\section*{The gain curve of a free-electron laser as an inverse problem}

A free-electron laser amplifies light that travels with an electron beam through an undulator, a magnet whose transverse field alternates along the axis $z$. We derive the law by which the power grows along $z$ and then invert it. Five power readings will yield the gain length, the strength of the coupling between beam and light, the width of the beam and the injected power, each with its standard error.

\subsection*{The data}

The electrons have the energy $E_b=17.5$~GeV and carry the current $I=5$~kA. The undulator period is $\lambda_u=40$~mm. A monochromatic input wave, the seed, enters at $z=0$ with photon energy $12$~keV and unknown power $P_0$. The undulator is tuned to resonance with it, as defined below. The following $N=5$ readings are made for this exercise and rounded to three figures.

\begin{center}
\begin{tabular}{lccccc}
\hline
Position $z_i$ (m) & $20$ & $24$ & $28$ & $32$ & $36$ \\
Power $P_i$ (MW) & $4.02$ & $12.4$ & $43.6$ & $131$ & $462$ \\
\hline
\end{tabular}
\end{center}

Each reading has its own relative standard error $s=5\,\%$. All readings share a calibration factor with relative standard error $s_c=10\,\%$, and the current is known to $s_I=10\,\%$. These errors are mutually independent. Positions, energies and the period are treated as free of error.

\subsection*{Premises of the one-dimensional model}

We use SI units. An electron has charge $-e$, mass $m$ and energy $\gamma mc^2$. All inferred values belong to the model defined by four premises.

\begin{itemize}
\item The undulator is planar, with a sinusoidal field of constant peak value $B_0$ and wavenumber $k_u=2\pi/\lambda_u$. Its strength is $K=eB_0/(mck_u)$, and $\gamma$ is much larger than both $1$ and $K$.
\item Beam and light are uniform across a common area $2\pi\sigma_x^2$, without diffraction. The electron density is $n=I/(2\pi\sigma_x^2ec)$, equal to the axial density of a round Gaussian beam of root-mean-square (rms) width $\sigma_x$.
\item The beam is cold: all electrons enter with $\gamma_0=E_b/(mc^2)$ and without angular spread. The current is steady and free of shot noise. Electrostatic forces between electrons are left out.
\item The envelope of the light changes little over one undulator period, and relative deviations of energy and frequency from resonance are small.
\end{itemize}

\subsection*{Resonance and the coupled equations}

We choose the sign of the magnetic field so that the transverse velocity is $v_x=(Kc/\gamma)\cos k_uz$. A magnetic field leaves the speed unchanged, so to order $\gamma^{-2}$
\begin{equation}
\frac{v_z}{c}=1-\frac{1+K^2/2}{2\gamma^2}-\frac{K^2}{4\gamma^2}\cos 2k_uz .
\end{equation}
Integrating $1/v_z$ gives the arrival time $t=\bar t+K^2\sin(2k_uz)/(8\gamma^2k_uc)$, where $\bar t$ is the part that does not oscillate.

Write the light field as $E_x=\mathrm{Re}[\mathcal E(z)e^{i(kz-\omega t)}]$ with $\omega=ck$. The phase $\theta=(k+k_u)z-\omega\bar t$ locates an electron relative to the combined pattern of light and undulator, and it obeys $d\theta/dz=k_u-k(1+K^2/2)/(2\gamma^2)$. Resonance means that $\theta$ stays constant for $\gamma=\gamma_0$. This happens at the wavelength
\begin{equation}
\lambda_r=\frac{\lambda_u}{2\gamma_0^2}\left(1+\frac{K^2}{2}\right).
\end{equation}
With $\gamma_0=34247$ and $\lambda_r=0.1033$~nm, the undulator must have $K=3.18$.

Near resonance $kz-\omega t=\theta-k_uz-\xi\sin 2k_uz$, with $\xi=K^2/[4(1+K^2/2)]$. The Jacobi--Anger expansion in Bessel functions $J_0,J_1,\dots$ then gives the average over one period,
\begin{equation}
\overline{\cos(k_uz)\,e^{i(kz-\omega t)}}=\tfrac12[JJ]\,e^{i\theta},\qquad [JJ]=J_0(\xi)-J_1(\xi),
\label{eq:jj}
\end{equation}
and here $[JJ]=0.753$.

The light changes the electron energy at the rate $mc^2\,d\gamma/dz=-ev_xE_x/c$. In return, the transverse current density, of complex amplitude $j$, drives the light: for a slow envelope the wave equation reduces to $d\mathcal E/dz=-j/(2\varepsilon_0c)$. Equation~\eqref{eq:jj} gives $j=-encK[JJ]\,b/\gamma_0$. The bunching factor $b=\langle e^{-i\theta}\rangle$, an average over electrons, is zero for uniformly spread phases and has modulus one when all phases coincide.

Define the energy deviation $\eta=(\gamma-\gamma_0)/\gamma_0$ and the frequency deviation $\nu=(\omega-\omega_r)/\omega_r$, where $\omega_r=2\pi c/\lambda_r$. To leading order in both,
\begin{equation}
\begin{aligned}
\frac{d\theta}{dz}&=k_u(2\eta-\nu),\\
\frac{d\eta}{dz}&=-\frac{eK[JJ]}{2\gamma_0^2mc^2}\,\mathrm{Re}\bigl(\mathcal Ee^{i\theta}\bigr),\\
\frac{d\mathcal E}{dz}&=\frac{enK[JJ]}{2\varepsilon_0\gamma_0}\,b .
\end{aligned}
\end{equation}
The first two are the pendulum equations and the third is the field equation. Together they form a feedback loop: the field modulates the energy, the energy modulation shifts the phases into bunches, and the bunches drive the field.

\subsection*{One coupling parameter}

Introduce a dimensionless number $\rho$ and the scaled variables
\begin{equation}
\tau=2k_u\rho z,\quad p=\frac{\eta}{\rho},\quad \delta=\frac{\nu}{2\rho},\quad A=\frac{eK[JJ]\,\mathcal E}{8\gamma_0^2mc^2k_u\rho^2}.
\end{equation}
With primes for $d/d\tau$ and c.c.\ for the complex conjugate, the equations become
\begin{equation}
\theta'=p-\delta,\qquad p'=-\bigl(Ae^{i\theta}+\mathrm{c.c.}\bigr),\qquad A'=b,
\label{eq:scaled}
\end{equation}
provided that we choose
\begin{equation}
\rho^3=\frac{e^2nK^2[JJ]^2}{32\varepsilon_0mc^2\gamma_0^3k_u^2}
=\frac{I}{I_A}\,\frac{K^2[JJ]^2}{16\gamma_0^3\sigma_x^2k_u^2}.
\label{eq:rho}
\end{equation}
This $\rho$ is the Pierce parameter, and $I_A=4\pi\varepsilon_0mc^3/e=17.0$~kA is the Alfv\'en current. Multiplying the intensity $\varepsilon_0c|\mathcal E|^2/2$ by the area gives the light power
\begin{equation}
P=\rho P_b|A|^2,\qquad P_b=\frac{E_bI}{e}=87.5\ \mathrm{TW},
\end{equation}
where $P_b$ is the power of the electron beam. By Eq.~\eqref{eq:scaled}, $|A|^2+\langle p\rangle$ is constant, so the light gains the power that the beam loses.

\subsection*{The cubic equation and the gain length}

Put $\theta=\theta_0-\delta\tau+\theta_1$, where the entry phases $\theta_0$ are spread uniformly and the displacement satisfies $|\theta_1|\ll1$. With $a=Ae^{-i\delta\tau}$, linearising Eq.~\eqref{eq:scaled} gives
\begin{equation}
\theta_1''=-\bigl(ae^{i\theta_0}+\mathrm{c.c.}\bigr),\qquad a'+i\delta a=-i\langle\theta_1e^{-i\theta_0}\rangle .
\end{equation}
Differentiate the second equation twice and insert the first. Since $\langle e^{-2i\theta_0}\rangle=0$, the result is $a'''+i\delta a''=ia$. A mode $a\propto e^{-i\mu\tau}$ therefore satisfies
\begin{equation}
\mu^2(\mu-\delta)=1 .
\label{eq:cubic}
\end{equation}
At the entrance $\theta_1=\theta_1'=0$, so that $a'=-i\delta a$ and $a''=-\delta^2a$ there. For distinct roots $\mu_j$ these conditions are met by
\begin{equation}
a(\tau)=a(0)\sum_{j=1}^3C_je^{-i\mu_j\tau},\qquad C_j=\frac{\mu_j}{3\mu_j-2\delta}.
\label{eq:modes}
\end{equation}

At resonance $\delta=0$ and $\mu^3=1$. The roots $1$ and $(-1\pm i\sqrt3)/2$ describe one oscillating, one growing and one decaying mode, each with a third of the seed amplitude. Their sum is $a/a(0)=[e^{-i\tau}+2e^{i\tau/2}\cosh(\sqrt3\tau/2)]/3$. Its squared modulus gives $P=P_0G(u)$, with $u=\sqrt3\tau=z/L_g$ and
\begin{equation}
G(u)=\frac19\left[1+4\cosh^2\frac u2+4\cosh\frac u2\,\cos\frac{\sqrt3\,u}{2}\right].
\label{eq:G}
\end{equation}
For $u\gg1$ the growing mode dominates:
\begin{equation}
P\simeq\frac{P_0}{9}\,e^{z/L_g},\qquad L_g=\frac{\lambda_u}{4\pi\sqrt3\,\rho}.
\label{eq:Lg}
\end{equation}
The gain length $L_g$ is the distance over which this mode increases $\ln P$ by one.

Because $|\mu|=1$, the growing mode has $|b|=|A|$ and a phase displacement of amplitude $2|A|$. The definition of $b$ requires $|b|\le1$, so this mode cannot continue beyond $|A|=1$. Exponential growth thus ends on the power scale $\rho P_b$, the saturation scale, and the linearisation requires $2\sqrt{P/(\rho P_b)}\ll1$.

\subsection*{Inverting the readings}

The gain curve has two unknowns, $P_0$ and the growth rate $g=1/L_g$. Current and width enter it through the ratio $I/\sigma_x^2$ in Eq.~\eqref{eq:rho}, so the separate value of $I$ is needed to find $\sigma_x$.

Take logarithms, $y_i=\ln(P_i/P_*)$ with $P_*=1$~MW, which turns small relative errors of $P_i$ into absolute errors of $y_i$. With $\alpha=\ln(P_0/P_*)$ and $f=\ln G$, the residuals are
\begin{equation}
r_i=y_i-\alpha-f(gz_i).
\end{equation}
Minimising $\chi^2=\sum_ir_i^2/s^2$ with respect to $\alpha$ and $g$ gives
\begin{equation}
\sum_ir_i=0,\qquad \sum_ir_iw_i=0,\qquad w_i=z_i\left.\frac{df}{du}\right|_{u=gz_i}.
\label{eq:normal}
\end{equation}
The length $w_i$ is the sensitivity of the modelled $y_i$ to $g$. The first condition makes $\alpha$ the mean of $y_i-f(gz_i)$, which leaves one equation for $g$.

Equation~\eqref{eq:Lg} supplies a starting value: a least-squares straight line through the points $(z_i,y_i)$ has the slope $0.2962\ \mathrm{m^{-1}}$. Solving Eq.~\eqref{eq:normal} numerically near this value gives $g=0.3010\ \mathrm{m^{-1}}$ and $P_0=81$~kW, with the following sensitivities and residuals.

\begin{center}
\begin{tabular}{lccccc}
\hline
$z_i$ (m) & $20$ & $24$ & $28$ & $32$ & $36$ \\
$w_i$ (m) & $20.83$ & $23.36$ & $27.17$ & $31.72$ & $36.15$ \\
$r_i$ (\%) & $2.9$ & $-5.0$ & $4.2$ & $-3.9$ & $1.9$ \\
\hline
\end{tabular}
\end{center}

The minimum is $\chi^2=2.8$ for three degrees of freedom (five readings less two unknowns). Equations~\eqref{eq:Lg} and \eqref{eq:rho} now yield
\begin{equation}
\begin{aligned}
\rho&=\frac{\lambda_ug}{4\pi\sqrt3}=5.53 \times 10^{-4},\\
\sigma_x&=\sqrt{\frac{I}{I_A}}\,\frac{K[JJ]}{4k_u(\gamma_0\rho)^{3/2}}=25.0\ \mu\mathrm{m}.
\end{aligned}
\end{equation}
These values let us check two premises. The gain length spans $83$ periods, so the envelope is slow, and the phase displacement at the last reading has the amplitude $0.20$~rad, below a quarter of a radian.

\subsection*{How the errors carry through}

Let the data change by $\Delta y_i$. To first order in the errors the model changes by $\Delta\alpha+w_i\Delta g$, so the fit responds as a linear regression of $\Delta y_i$ on $w_i$. With bars now denoting means over the readings,
\begin{equation}
\Delta g=\frac1S\sum_i(w_i-\bar w)\Delta y_i,\qquad
\Delta\alpha=\overline{\Delta y}-\bar w\,\Delta g,
\end{equation}
where $S=\sum_i(w_i-\bar w)^2=154\ \mathrm{m^2}$ and $\bar w=27.8$~m.

The weights $w_i-\bar w$ sum to zero. A calibration error, which shifts all $y_i$ equally, therefore drops out of $g$ and passes in full into $\alpha$. For the same reason $\Delta g$ and $\overline{\Delta y}$ are uncorrelated. Adding the variances of independent terms gives
\begin{equation}
s_g^2=\frac{s^2}{S},\qquad
s_\alpha^2=s_c^2+\frac{s^2}{N}+\bar w^2s_g^2,\qquad
\mathrm{cov}(\alpha,g)=-\bar w\,s_g^2 .
\end{equation}
The term $\bar w^2s_g^2$ comes from extrapolating back to the entrance. The covariance is negative because a steeper curve through the same readings starts from a weaker seed.

The relative error of $P_0$ is $s_\alpha$, and that of both $L_g$ and $\rho$ is $s_g/g$. Since $\sigma_x\propto I^{1/2}g^{-3/2}$ and $\rho P_b\propto Ig$, their standard errors $s_\sigma$ and $s_{\mathrm{sat}}$ obey
\begin{equation}
\left(\frac{s_\sigma}{\sigma_x}\right)^2=\frac{s_I^2}{4}+\frac94\frac{s_g^2}{g^2},\qquad
\left(\frac{s_{\mathrm{sat}}}{\rho P_b}\right)^2=s_I^2+\frac{s_g^2}{g^2}.
\end{equation}

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Inferred value & Relative standard error \\
\hline
Gain length $L_g$ & $3.32$ m & $1.3\,\%$ \\
Pierce parameter $\rho$ & $5.53 \times 10^{-4}$ & $1.3\,\%$ \\
Beam width $\sigma_x$ & $25.0\ \mu$m & $5.4\,\%$ \\
Seed power $P_0$ & $81$ kW & $15\,\%$ \\
Saturation scale $\rho P_b$ & $48$ GW & $10\,\%$ \\
\hline
\end{tabular}
\end{center}

The current contributes $86\,\%$ of the variance of $\sigma_x$, so improving it reduces that variance more than removing all scatter from the power readings would, provided the current error is at least halved.

The straight-line slope lies $1.2$ standard errors below the fitted $g$. The ratio $9Ge^{-u}$ of Eq.~\eqref{eq:G} to its asymptote is $1.055$ at the first reading and $0.991$ at the last, so the two other modes flatten the curve across these data.

\subsection*{Predicting the saturation length}

Define the saturation length $z_s$ as the position where the exponential of Eq.~\eqref{eq:Lg}, extrapolated, reaches $\rho P_b$:
\begin{equation}
z_s=L_g\ln\frac{9\rho P_b}{P_0}.
\end{equation}
Varying $gz_s$, with $\rho P_b\propto Ig$ and the expression for $\Delta\alpha$, gives
\begin{equation}
g\,\Delta z_s=\frac{\Delta I}{I}-\overline{\Delta y}-(z_s-\bar w-L_g)\,\Delta g .
\end{equation}
The three terms are uncorrelated, so the variance of $z_s$ is
\begin{equation}
s_z^2=L_g^2\left[s_I^2+s_c^2+\frac{s^2}{N}+(z_s-\bar w-L_g)^2s_g^2\right].
\end{equation}
The prediction is $z_s=(51.5\pm0.5)$~m, or $15.5$ gain lengths. Current and calibration enter through a logarithm, so each contributes its relative error times one gain length.

The extrapolation that defines $z_s$ is drawn below, with the five readings, the fitted curve $P_0G(z/L_g)$ and its exponential asymptote for $L_g=3.32$~m and $P_0=81$~kW. The fitted curve stays near $P_0$ for about two gain lengths and then joins the asymptote, which starts from $P_0/9$. The readings end 4.7 gain lengths before the asymptote reaches $\rho P_b$; near that scale the linearisation fails, and the curves serve only to locate $z_s$.

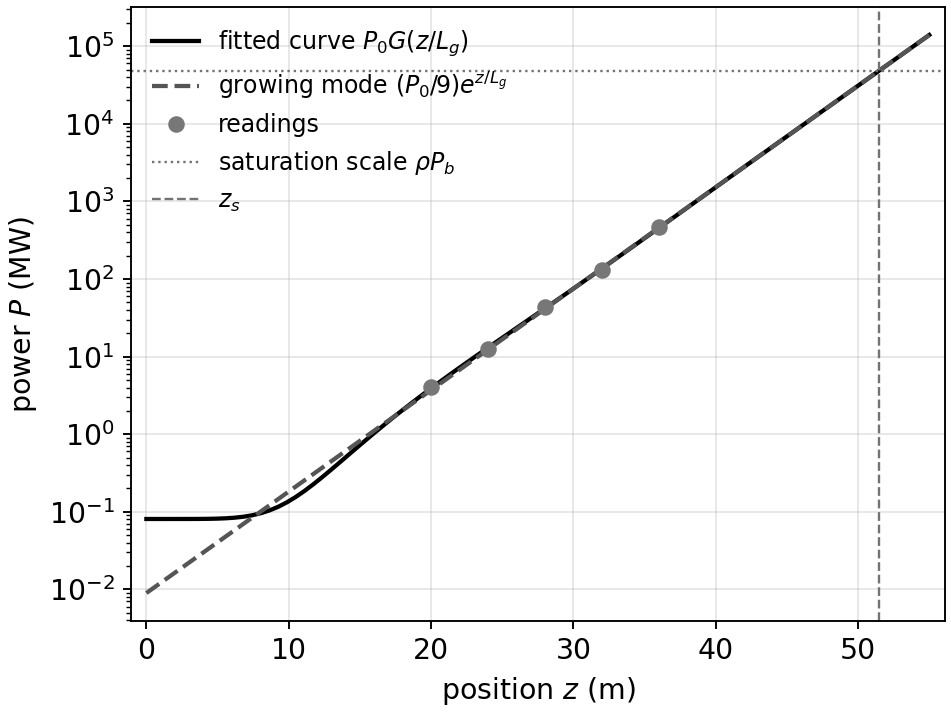

\subsection*{Bandwidth and an error of tuning}

Expand the growing root of Eq.~\eqref{eq:cubic} about $\mu_+=(-1+i\sqrt3)/2$. To second order in $\delta$,
\begin{equation}
\mu=\mu_++\frac\delta3+\frac{\delta^2}{9\mu_+},\qquad
\mathrm{Im}\,\mu=\frac{\sqrt3}{2}\left(1-\frac{\delta^2}{9}\right).
\end{equation}
To this order the exponential factor of the power gain is $\exp[(z/L_g)(1-\nu^2/36\rho^2)]$, a Gaussian in $\nu$ with the rms width
\begin{equation}
\sigma_\nu=3\rho\sqrt{\frac{2L_g}{z}}.
\end{equation}
Extrapolated to $z_s$, this relative bandwidth is $1.08\,\rho$, close to $\rho$ itself. It corresponds to $7.2$~eV in photon energy.

The same expansion shows how a tuning error biases the inference when the growing mode dominates. Its weight in Eq.~\eqref{eq:modes} becomes $|C|^2=(1-2\delta/3)/9$ to first order. An analysis that presumes resonance then returns the apparent values
\begin{equation}
g_{\mathrm{app}}=g\left(1-\frac{\delta^2}{9}\right),\qquad
P_{0,\mathrm{app}}=P_0\left(1-\frac{2\delta}{3}\right).
\end{equation}
Let the beam energy exceed its resonant value by an assumed fraction $\epsilon=0.01\,\%$. Since $\omega_r\propto\gamma_0^2$, this gives $\nu=-2\epsilon$ and $\delta=-\epsilon/\rho=-0.18$. The growth rate comes out too low by $0.4\,\%$, which is less than its standard error. The seed power, which responds at first order in the detuning, comes out too high by $12\,\%$.